# When a semicircular closure is good enough

In dynamical mean-field theory, the hybridization $\Delta$ follows from the local Green's function $G_{00}$ by $\Delta=\zeta-1/G_{00}$, where $\zeta=i\omega+\mu-\Sigma$. The shortcut $\Delta=m_2G_{00}$, with $m_2$ the band variance, is exact for a semicircular band. We want the lowest $\mathrm{Im}\,\zeta$ at which it may be used for other half-filled, symmetric bands, here all with $m_2=0.24$ eV².

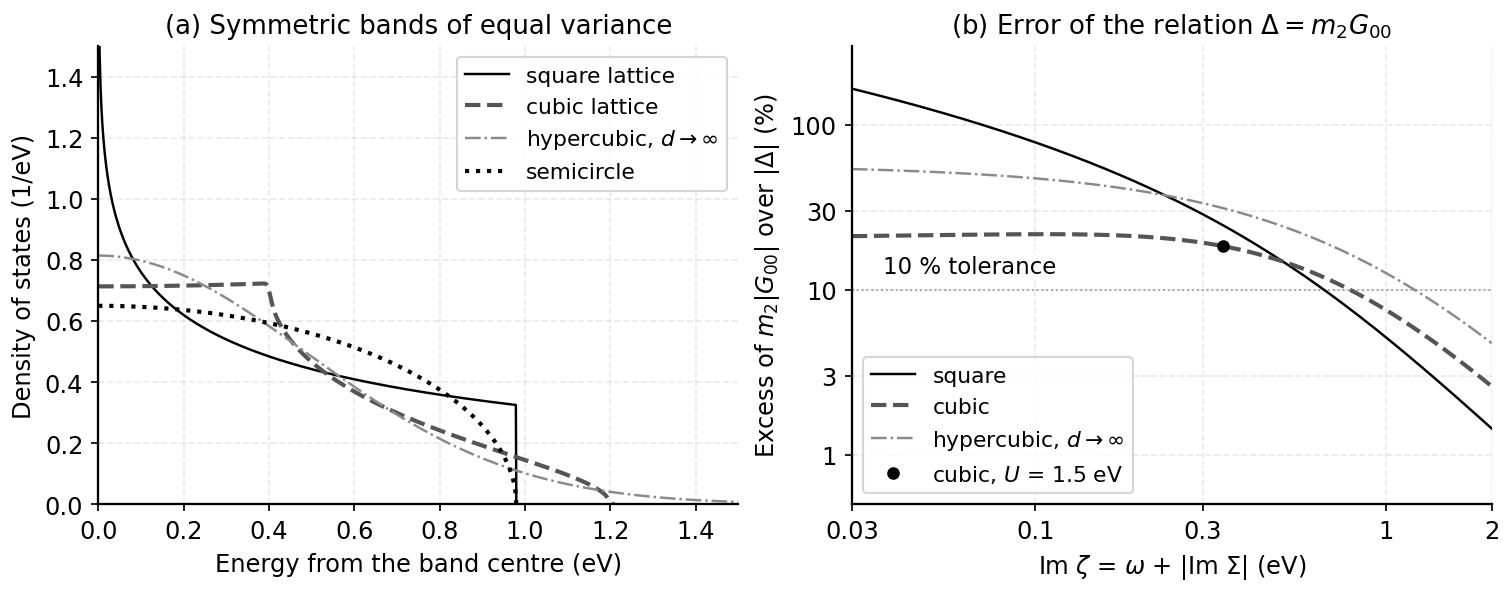

**Derivation.** Let $\zeta=iy$, and let $e$ be the relative excess of $m_2|G_{00}|$ over $|\Delta|$.

*Small $y$.* If the density of states $\rho(0)$ at the band centre is finite, $|G_{00}|\to\pi\rho(0)$ and $|\Delta|\to1/[\pi\rho(0)]$, so

$$e\to\pi^2m_2\,\rho(0)^2-1=\left[\frac{\rho(0)}{\rho_{\rm semi}(0)}\right]^2-1 .$$

*Large $y$.* With $m_4$ the fourth moment,

$$m_2G_{00}\simeq\frac{m_2}{\zeta}+\frac{m_2^2}{\zeta^3},\qquad \Delta\simeq\frac{m_2}{\zeta}+\frac{m_4-m_2^2}{\zeta^3},$$

$$e\simeq\frac{m_2(\kappa-2)}{y^2},\qquad \kappa=\frac{m_4}{m_2^2}.\qquad\blacksquare$$

**Test.** In (a), divide the dashed intercept by the dotted one, square and subtract 1: the result is the dashed plateau in (b). The square lattice has no plateau, because its $\rho(0)$ diverges.

For nearest-neighbour hopping in $d$ dimensions, $\kappa=3-3/(2d)$. At $y=2$ eV this predicts 1.5, 3 and 6% for the square, cubic and hypercubic bands. The right-hand ends in (b) keep that order and lie slightly lower. The band with the worst low-energy error thus becomes the best of the three.

**Choice.** For 10% tolerance on the cubic lattice, the asymptote gives $y=\sqrt{0.12/0.10}\approx1.1$ eV. This is on the safe side: switch to the shortcut where the dashed curve meets the dotted line, and keep the exact closure below.

The black dot, the lowest Matsubara frequency at $T=0.05$ eV, needs the exact closure. It comes from a second-order solver on the paramagnetic branch, continued below the antiferromagnetic transition.